# Transport-limited minimum time to reoxidize a hydride surface

## 1. Premises and conventions

I define the reoxidation time $t_{\rm ox}$ of a hydrogen-terminated surface in water as the first time at which it has taken up the oxygen for one oxide layer. I bound this time from below on five premises.

1. **Geometry.** The surface is the plane $x=0$, the water lies at $x>0$, and nothing varies along the surface. Contact begins at $t=0$.
2. **Demand.** All the oxygen of the layer comes from dissolved O₂; oxidation by water itself or by another solute is excluded from the model. With $n_s$ surface sites per area and $\nu$ oxygen atoms per site, the layer consumes $N=\nu n_s/2$ molecules per area.
3. **Transport.** The number density $u(x,t)$ of dissolved O₂ is bounded and follows Fick's law with a constant diffusivity $D$. The liquid neither makes nor consumes O₂.
4. **Supply.** I treat two arrangements. In the *film*, a stagnant boundary layer of thickness $\delta$ adjoins a stirred reservoir that holds $u(\delta,t)=c$. In *deep water*, still liquid fills the half-space, and $u-c$ and its gradient vanish at large $x$ fast enough to be integrable. Unless I say otherwise, the water starts with $u(x,0)=c$.
5. **Surface.** The rate law is arbitrary and may change with coverage. I require of it that the concentration at the surface, $s(t)=u(0,t)$, is piecewise continuous and not negative.

Premise 3 gives the diffusion equation

$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2}. \tag{1}$$

I count the flux $J$ as positive toward the surface and call its time integral the uptake $Q$:

$$J(t)=D\,\frac{\partial u}{\partial x}\bigg|_{x=0},\qquad Q(t)=\int_0^tJ(t')\,dt'. \tag{2}$$

By premise 2, $t_{\rm ox}$ is the first time at which $Q=N$. I also define the length

$$L=\frac{N}{c},$$

the height of a water column that holds the oxygen for one layer.

## 2. The oxygen balance

For the film I want a balance that does not contain the unknown flux at $x=\delta$. I therefore multiply (1) by the weight $1-x/\delta$, which vanishes there, and integrate by parts:

$$\frac{d}{dt}\int_0^\delta\Big(1-\frac x\delta\Big)u\,dx
=D\Big[\Big(1-\frac x\delta\Big)\frac{\partial u}{\partial x}\Big]_0^\delta+\frac D\delta\int_0^\delta\frac{\partial u}{\partial x}\,dx
=-J+\frac D\delta\,(c-s).$$

Integrating over time and solving for the uptake gives

$$Q(t)=\frac D\delta\int_0^t\big[c-s(t')\big]\,dt'+\int_0^\delta\Big(1-\frac x\delta\Big)\big[u(x,0)-u(x,t)\big]\,dx. \tag{3}$$

This holds for any initial profile. The first term is the supply driven by the concentration difference across the film, and the second is the decrease of the oxygen stored in the film, weighted by $1-x/\delta$.

For deep water I integrate (1) over the half-space without a weight. The gradient vanishes at infinity, so the time derivative of $\int_0^\infty(c-u)\,dx$ equals $J$. The integral is zero at $t=0$, and hence

$$Q(t)=\int_0^\infty\big[c-u(x,t)\big]\,dx. \tag{4}$$

The same integration applies to a water layer of depth $H$ whose top is sealed against oxygen. There $Q=\int_0^H(c-u)\,dx\le cH$, because $u\ge0$. A sealed layer with $H<L$ therefore cannot complete the oxide at any time.

## 3. A perfect absorber has the largest uptake

Let $u_0$ be the solution for a perfectly absorbing surface, $u_0(0,t)=0$, and let $J_0$ and $Q_0$ be its flux and uptake. Let $u$ be the solution for any other rate law, with the same initial profile and the same supply.

The difference $w=u-u_0$ obeys (1), since that equation is linear. It is zero at $t=0$, zero at the outer boundary, and equal to $s\ge0$ at the surface. The maximum principle for bounded solutions of the diffusion equation says that such a function cannot fall below the least of its initial and boundary values. Thus $w\ge0$ throughout the water.

Subtracting the balances (3) for the two solutions, I get for the film

$$Q_0-Q=\frac D\delta\int_0^ts\,dt'+\int_0^\delta\Big(1-\frac x\delta\Big)w\,dx\ \ge\ 0.$$

For deep water, (4) gives $Q_0-Q=\int_0^\infty w\,dx\ge0$. In both arrangements $Q\le Q_0$ at every time.

The fluxes $J_0$ found below are positive, so $Q_0$ rises monotonically and the equation $Q_0(t_*)=N$ has a single root. Before that time $Q\le Q_0<N$, which gives

$$t_{\rm ox}\ge t_*,\qquad Q_0(t_*)=N. \tag{5}$$

The perfect absorber itself satisfies premise 5 and reaches equality. So $t_*$ is the minimum over all admitted rate laws, and it remains to calculate $Q_0$.

## 4. Supply through a boundary layer

### Film with an established gradient

I first take the initial profile $u(x,0)=cx/\delta$. It solves (1) and meets both boundary conditions of the absorber, so $u_0$ keeps this form. Then $J_0=Dc/\delta$ and $Q_0=Dct/\delta$, and (5) becomes

$$t_{\rm ox}\ge t_\delta=\frac{N\delta}{Dc}=\frac{L\delta}{D}. \tag{6}$$

To see how a finite reaction rate enters, I take a first-order law $J=ks$ with constant $k$, in its own steady state. Equating $ks$ to the diffusive flux $D(c-s)/\delta$ gives $s=Dc/(D+k\delta)$. The time to collect $N$ molecules is then

$$\frac{N}{ks}=\frac{N\delta}{Dc}+\frac{N}{kc}.$$

The reaction time adds to the transport time, and the sum tends to $t_\delta$ as $k\to\infty$.

### Film initially full of oxygen

With $u(x,0)=c$ the film holds more oxygen at the start, and I have to recompute the bound. The excess $u_0-cx/\delta$ vanishes at both ends, so I expand it in the modes $\sin(n\pi x/\delta)$. Its initial value $c(1-x/\delta)$ has the coefficients

$$\frac2\delta\int_0^\delta c\Big(1-\frac x\delta\Big)\sin\frac{n\pi x}{\delta}\,dx=\frac{2c}{n\pi}.$$

By (1), mode $n$ decays as $e^{-n^2\pi^2\tau}$, where $\tau=Dt/\delta^2$. Therefore

$$u_0=\frac{cx}{\delta}+\frac{2c}{\pi}\sum_{n=1}^\infty\frac1n\sin\frac{n\pi x}{\delta}\;e^{-n^2\pi^2\tau}.$$

For $\tau>0$ the differentiated series converges uniformly, and (2) gives

$$J_0=\frac{Dc}{\delta}\Big[1+2\sum_{n=1}^\infty e^{-n^2\pi^2\tau}\Big]. \tag{7}$$

All terms are positive, so I may integrate over time term by term. Mode $n$ contributes $2c\delta\,(1-e^{-n^2\pi^2\tau})/(n^2\pi^2)$. With $\sum n^{-2}=\pi^2/6$ the uptake is

$$\frac{Q_0}{c\delta}=\tau+\frac13-R(\tau),\qquad R(\tau)=\frac{2}{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2\pi^2\tau}}{n^2}. \tag{8}$$

The constant agrees with the last term of (3), which at long times becomes $c\int_0^\delta(1-x/\delta)^2dx=c\delta/3$. Replacing each exponential in $R$ by the first one gives, for $\tau>0$,

$$0<R(\tau)<\tfrac13\,e^{-\pi^2\tau}<\tfrac13.$$

I now set $Q_0=N$ and write $\lambda=L/\delta$, so that (8) reads $\tau_*=\lambda-\tfrac13+R(\tau_*)$. Multiplying by $\delta^2/D$ and using $0<R<\tfrac13$, I find

$$t_\delta-\frac{\delta^2}{3D}<t_*<t_\delta. \tag{9}$$

Since $\tau_*>\lambda-\tfrac13$, the exponential bound on $R$ also limits the distance from the lower end:

$$0<t_*-\Big(t_\delta-\frac{\delta^2}{3D}\Big)<\frac{\delta^2}{3D}\,e^{-\pi^2(\lambda-1/3)}. \tag{10}$$

For an initially full film, (5) and (9) thus give

$$\boxed{\,t_{\rm ox}>\frac{N\delta}{Dc}\Big(1-\frac{c\delta}{3N}\Big)\,} \tag{11}$$

The stored oxygen shortens the minimum time below $t_\delta$ by a fraction less than $\delta/(3L)$. For $\delta\ll L$ the minimum time is therefore $N\delta/(Dc)$ to leading order, for either initial profile.

## 5. Supply from deep still water

The absorber problem in the half-space contains no length, so I try $u_0=c\,f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. Equation (1) turns into

$$f''+2\eta f'=0,$$

whence $f'\propto e^{-\eta^2}$. The surface requires $f(0)=0$, and the initial and distant conditions both require $f(\infty)=1$. These fix

$$u_0=c\,\operatorname{erf}\frac{x}{2\sqrt{Dt}}.$$

The slope of the error function at the origin is $2/\sqrt\pi$, so (2) gives

$$J_0=c\sqrt{\frac{D}{\pi t}},\qquad Q_0=2c\sqrt{\frac{Dt}{\pi}}. \tag{12}$$

Setting $Q_0=N$, squaring and using (5), I obtain

$$\boxed{\,t_{\rm ox}\ge t_\infty=\frac{\pi N^2}{4Dc^2}=\frac{\pi L^2}{4D}\,} \tag{13}$$

Halving the oxygen concentration doubles $t_\delta$ and quadruples $t_\infty$. The ratio of the two times is $t_\infty/t_\delta=\pi\lambda/4$, so they are equal at $\delta=\pi L/4$.

## 6. How deep the water has to be

To make "deep" quantitative, I treat a still column of finite depth $\delta$, with its top held at $c$, as a thick film that is initially full. Poisson's summation formula applied to a Gaussian gives

$$1+2\sum_{n=1}^\infty e^{-n^2\pi^2\tau}=\frac{1+\varepsilon(\tau)}{\sqrt{\pi\tau}},\qquad \varepsilon(\tau)=2\sum_{m=1}^\infty e^{-m^2/\tau}.$$

Inserted into (7), this shows that the column delivers the deep-water flux of (12) multiplied by $1+\varepsilon(\tau)$. Because $\varepsilon$ is positive, the column supplies $N$ sooner, and $t_*<t_\infty$.

The function $\varepsilon$ also increases with $\tau$. Up to the time $t_*$ it therefore stays below its value $\varepsilon_\infty$ at $\tau=Dt_\infty/\delta^2=\pi\lambda^2/4$. The deep-water uptake can be written as $N\sqrt{t/t_\infty}$, so integrating the flux up to $t_*$ gives $N<(1+\varepsilon_\infty)\,N\sqrt{t_*/t_\infty}$. Together the two inequalities read

$$\frac{t_\infty}{(1+\varepsilon_\infty)^2}<t_*<t_\infty,\qquad \varepsilon_\infty=2\sum_{m=1}^\infty\exp\Big(-\frac{4m^2\delta^2}{\pi L^2}\Big). \tag{14}$$

The single ratio $\delta/L$ thus selects the regime. By (9), $t_*/t_\delta\to1$ for $\delta\ll L$, and by (14), $t_*/t_\infty\to1$ for $\delta\gg L$.

At what thickness does the film regime give way to deep water? I plot $t_*/t_\infty$ for an initially full film against $\delta/L$ at fixed $L$ and $D$, solving (8) numerically, together with the upper bounds $t_\delta$ and $t_\infty$ and the lower bounds (11) and (14). The minimum time follows $t_\delta$ in thin films, is about 0.74 of $t_\infty$ at $\delta=\pi L/4$, where the two upper bounds cross, and has almost reached $t_\infty$ by $\delta=2L$.

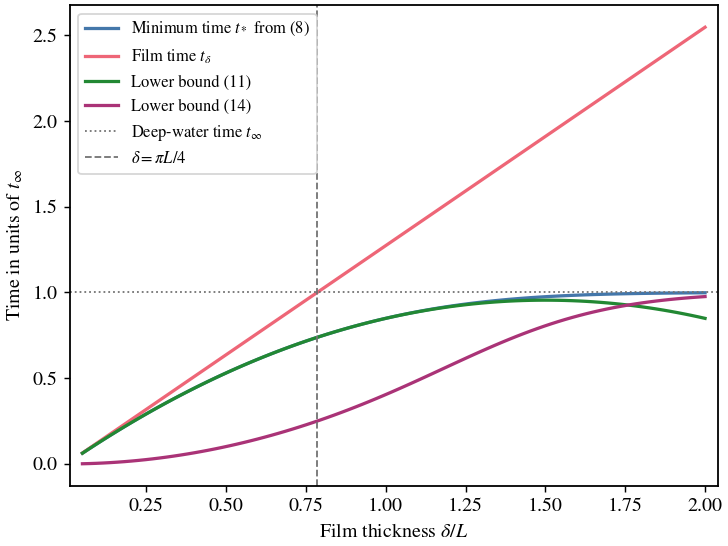

## 7. Partial oxidation in a given time

I define the oxidized fraction as $\theta=Q/N$. From $Q\le Q_0$, with (8) and (12), its value after an exposure $t_r$ obeys

$$\theta\le\frac cN\Big(\frac{Dt_r}{\delta}+\frac\delta3\Big)\quad\text{(film)},\qquad
\theta\le\frac{2c}{N}\sqrt{\frac{Dt_r}{\pi}}\quad\text{(deep water)}. \tag{15}$$

Solving the first inequality for $c$ gives a sufficient condition for keeping the fraction at or below a chosen $\theta_{\max}$, for any rate law admitted by premise 5:

$$c\le\frac{\theta_{\max}N}{Dt_r/\delta+\delta/3}. \tag{16}$$

## 8. Illustration: Si(111)-H in water with 10 ppb oxygen

I model the Si(111)-H surface as a plane of silicon atoms, each with one Si–H bond and three back bonds, at an assumed density $n_s$ of 8 × 10¹⁴ cm⁻². I define the first oxide layer as one oxygen atom in each back bond, so that $\nu=3$. For the water I assume a mass density $\rho$ of 1000 kg/m³, an oxygen diffusivity $D$ of 2 × 10⁻⁵ cm²/s and a boundary layer $\delta$ of 0.1 mm. The results below belong to this model.

I read the oxygen content as a mass fraction $f_m$ of 10 ppb and take the molecular mass $m_{\rm O_2}$ as 32 amu. Then $c=f_m\rho/m_{\rm O_2}$, and the formulas above give:

| Quantity | Value |
|---|---|
| Demand $N$ | 1.20 × 10¹⁵ cm⁻² |
| Concentration $c$ | 1.88 × 10¹⁴ cm⁻³ |
| Column height $L=N/c$ | 6.38 cm |
| Ratio $\lambda=L/\delta$ | 638 |
| Steady flux $Dc/\delta$ | 3.76 × 10¹¹ cm⁻² s⁻¹ |
| Film time $t_\delta$ | 3188 s |
| Storage correction $\delta^2/(3D)$ | 1.67 s |
| Deep-water time $t_\infty$ | 1.60 × 10⁶ s |

**Film.** The exponent $\pi^2(\lambda-\tfrac13)$ in (10) exceeds a thousand, so $t_*$ coincides with the bound (11) to the figures shown, at 3187 s. The stored oxygen shortens the time by 0.052 percent.

**Deep water.** A still column of depth $2L$, here 12.8 cm, has $\varepsilon_\infty$ equal to 0.0123. By (14) its minimum time lies less than 2.4 percent below $t_\infty$. Solving (8) numerically for this depth gives a shortfall of 0.19 percent.

**A rinse of 600 s.** By (15), the oxidized fraction is at most 0.189 through the boundary layer and at most 0.0194 in deep still water. By (16), an oxygen content of 5.3 ppb brings the film limit down to a chosen $\theta_{\max}$ of 0.1.

At 10 ppb the model surface therefore needs at least **53.1 minutes** to complete its first oxide layer through the boundary layer, and at least **18.5 days** in deep still water, which is 501 times as long.